**WKB exponent of a layered tunnel barrier**

An electron enters a charge-trap layer through a stack of N dielectric layers. The result derived here is the exponential factor of its transmission:

Θ = exp(−S), S = Σᵢ 4 √(2mᵢ) [uᵢ,in^(3/2) − uᵢ,out^(3/2)] / (3ħqEᵢ).

Here uᵢ,in and uᵢ,out are the barrier heights above the carrier energy at the entrance and exit faces of layer i. A negative height is replaced by zero before the power is taken.

**1. Premises and conventions**

• x runs from the injector (x = 0) to the collector. Layer i has thickness dᵢ and a constant effective mass mᵢ. The electron has zero wavevector parallel to the layers and a fixed energy ε.

• q > 0 is the elementary charge. Eᵢ is uniform in layer i and counts as positive when the electron's band edge falls with increasing x.

• u(x) is the band edge minus ε. It is positive in forbidden regions and negative in allowed ones.

• Injector and collector have uniform band edges below ε. The forbidden region is one connected interval that starts at x = 0, and u differs from zero at every material interface.

• The wavefunction ψ and (1/m) dψ/dx are continuous at interfaces. Scattering and image forces are left out.

• "WKB exponent" means the leading term of −ln T for ħ → 0, with masses, energies, fields and thicknesses held fixed. T is the transmitted flux divided by the incident flux. Θ is T with its prefactor set to one.

**2. The wave inside a forbidden layer**

With constant mass m, the effective-mass equation reads

−(ħ²/2m) ψ″ + u ψ = 0.

Put ψ = exp(−W/ħ). Then ψ″ = (W′²/ħ² − W″/ħ) ψ, and the equation becomes

W′² − ħW″ = 2mu.

Expand W = W₀ + ħW₁ + … and collect powers of ħ:

order ħ⁰: W₀′² = 2mu, so W₀′ = p = √(2mu) for the decaying wave;
order ħ¹: 2W₀′W₁′ = W₀″, so W₁′ = p′/(2p) and W₁ = ½ ln p up to a constant.

The decaying wave is therefore

ψ ∝ p^(−1/2) exp(−∫κ dx), κ = √(2mu)/ħ.

The growing wave has the opposite sign in the exponent. The factor p^(−1/2) contains no ħ, so it belongs to the prefactor.

**3. What an interface adds**

Let a forward wave of unit amplitude in layer a meet layer b. It produces a reflected amplitude r and a transmitted amplitude t. Define γ = κ/m in a forbidden layer and γ = −ik/m in an allowed one, where k = √(−2mu)/ħ. To leading order in ħ, the two continuity conditions are

1 + r = t, γₐ(1 − r) = γ_b t.

Their solution is

t = 2γₐ/(γₐ + γ_b), r = (γₐ − γ_b)/(γₐ + γ_b).

Both γ carry the same factor 1/ħ, which cancels. An interface thus multiplies the amplitude by a finite, nonzero number that does not depend on ħ.

Two kinds of returning wave remain to be considered.

• In a forbidden layer b, the growing wave is comparable with the decaying one at the far face. Carried back to the near face, it is smaller by exp(−2∫κ dx) taken over b. This ratio vanishes for ħ → 0.

• In the allowed region behind the barrier, each step has |r| < 1, because both γ are nonzero and have the same phase. Two steps together reflect an amplitude of modulus at most (|r₁| + |r₂|)/(1 + |r₁||r₂|), which is again below one. By repetition, the total reflection has a bound R < 1 that is independent of ħ. The barrier sends a returning wave back with modulus at most one. Summing the round trips multiplies the outgoing amplitude by a factor whose modulus lies between 1/(1 + R) and 1/(1 − R).

Neither kind changes the leading exponent.

**4. A turning point inside a layer**

The forbidden region may end inside layer i, at a point xₜ where u = qEᵢ(xₜ − x) passes through zero. There κ vanishes and the expansion of section 2 cannot be used, so the equation is solved directly. With

z = (2mᵢ)^(1/3) u/(ħqEᵢ)^(2/3)

it becomes d²ψ/dz² = zψ, the Airy equation. The solution that travels outward beyond xₜ is ψ = Bi(z) + i Ai(z). Its asymptotic forms are

forbidden side, z → ∞: ψ → π^(−1/2) z^(−1/4) exp(ζ), ζ = (2/3) z^(3/2);
allowed side, z = −s, s → ∞: ψ → π^(−1/2) s^(−1/4) exp[i(2s^(3/2)/3 + π/4)].

For ħ → 0 at fixed nonzero u, |z| tends to infinity, so both forms apply at the faces of the layer. Inserting z gives

ζ = 2√(2mᵢ) u^(3/2)/(3ħqEᵢ) = ∫κ dx, taken from the point with height u to xₜ.

The amplitude falls by exp(−ζ) on the way to the turning point. Beyond it, the wave has an oscillating phase and no further exponential decay. The remaining ratio (z/s)^(1/4) contains no ħ. An allowed stretch therefore contributes zero to S.

**5. The exponent as an integral**

Multiply the amplitude factors of all layers and square the modulus to obtain the flux. Sections 2 to 4 then give

S = (2/ħ) Σᵢ √(2mᵢ) ∫ᵢ √(u₊) dx, u₊ = max(u, 0),

where each integral runs over the full thickness of layer i.

**6. The integral for a uniform field**

Let s now denote the distance from the entrance face of layer i. Then

u = uᵢ,in − qEᵢs, uᵢ,out = uᵢ,in − qEᵢdᵢ.

For Eᵢ ≠ 0, change the variable from s to u, with ds = −du/(qEᵢ):

∫ᵢ √(u₊) ds = (1/qEᵢ) ∫ √(u₊) du, from uᵢ,out to uᵢ,in.

An antiderivative of √(u₊) is (2/3) u₊^(3/2), for positive and negative u alike. Hence

∫ᵢ √(u₊) ds = 2 [(uᵢ,in)₊^(3/2) − (uᵢ,out)₊^(3/2)] / (3qEᵢ).

Multiplication by 2√(2mᵢ)/ħ gives the term of layer i:

**Sᵢ = 4√(2mᵢ) [(uᵢ,in)₊^(3/2) − (uᵢ,out)₊^(3/2)] / (3ħqEᵢ), S = Σᵢ Sᵢ.**

The formula also holds for Eᵢ < 0: the bracket and the denominator then change sign together, and Sᵢ stays non-negative.

If both face heights are positive, write a = √uᵢ,in and b = √uᵢ,out. Since qEᵢdᵢ = a² − b² and (a³ − b³)/(a² − b²) = (a² + ab + b²)/(a + b),

Sᵢ = [4dᵢ√(2mᵢ)/(3ħ)] (a² + ab + b²)/(a + b).

This form has no field in the denominator. For Eᵢ → 0, b → a and it becomes Sᵢ = 2dᵢ√(2mᵢuᵢ,in)/ħ, the exponent of a rectangular barrier.

**7. Face heights from the stack voltage**

Let Φᵢ be the height of layer i above ε when all fields are zero. The potential drops of the preceding layers lower the entrance height:

uᵢ,in = Φᵢ − q Σ_{j<i} Eⱼdⱼ.

Let V be the voltage across the tunnel stack alone. With no charge in the layers or at their internal interfaces, Gauss's law makes εᵢEᵢ the same in every layer, where εᵢ is the relative permittivity. Together with V = Σⱼ Eⱼdⱼ this gives

Eᵢ = V / (εᵢ Σⱼ dⱼ/εⱼ).

**8. Illustration: a SiO₂/Al₂O₃/SiO₂ stack**

Take a model stack with two outer SiO₂ layers of 2 nm each and a middle Al₂O₃ layer of 4 nm, at V = 5 V. The material parameters of the model are assumed:

• SiO₂: Φ = 3.1 eV, m = 0.5 mₑ, relative permittivity 3.9;
• Al₂O₃: Φ = 2.6 eV, m = 0.3 mₑ, relative permittivity 9.

The collector's band edge is assumed to lie below the carrier energy at this voltage. A crested barrier has its highest point in the middle at zero field. With the assumed heights this stack has a dip there instead, so it is not crested. The formula for S applies to either shape.

**Fields.** Section 7 gives 0.872 V/nm in SiO₂ and 0.378 V/nm in Al₂O₃.

**Face heights and exponents.**

• Layer 1, SiO₂: u_in = 3.10 eV, u_out = 1.36 eV, S₁ = 21.5.
• Layer 2, Al₂O₃: u_in = 0.856 eV, u_out = −0.656 eV. The exit height is negative and is set to zero, so S₂ = 7.84.
• Layer 3, SiO₂: u_in = −0.156 eV, u_out = −1.90 eV. Both heights are negative, so S₃ = 0.

The electron leaves the forbidden region 2.26 nm inside the Al₂O₃ layer. From there to the collector its path is allowed, so the forbidden region is a single interval, as section 1 requires.

**Result.** The sum is S = 29.3, and the transmission factor of the model stack is

Θ = exp(−S) = 1.84 × 10⁻¹³.

**Comparison at equal field.** A single SiO₂ layer of thickness ε₁ Σⱼ dⱼ/εⱼ = 5.73 nm has the same SiO₂ field at the same voltage. Its turning point also lies inside the layer, so its exponent is 4√(2m₁)Φ₁^(3/2)/(3ħqE₁) = 30.2. Within this model, the layered stack has the larger transmission factor, by a ratio of 2.47.

The stack voltage V is varied in the plot of the exponents, with the outer layers held at 2 nm, the middle layer at 4 nm and the material parameters as above; the collector's band edge is assumed to stay below the carrier energy. The exponent of the layered stack lies below that of the single SiO₂ layer over the whole range shown. Its fall with voltage comes mainly from S₂, which nearly vanishes at the upper end, while S₁ changes much less.

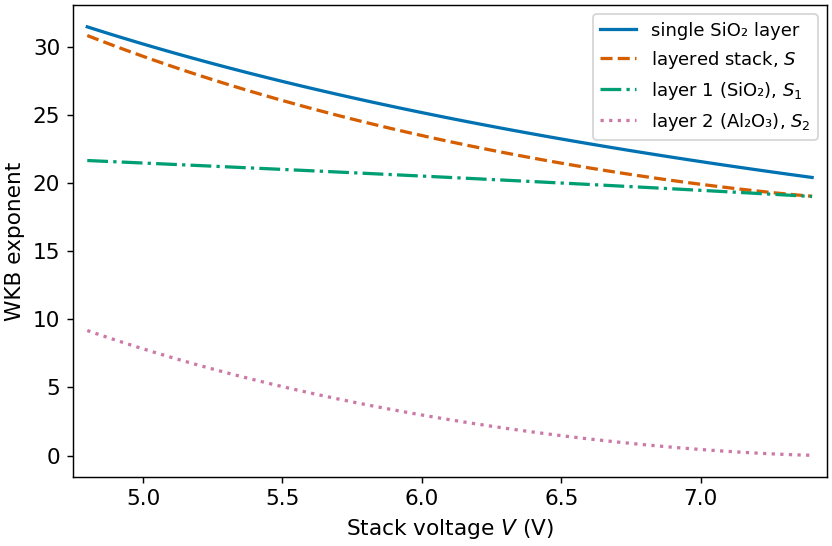

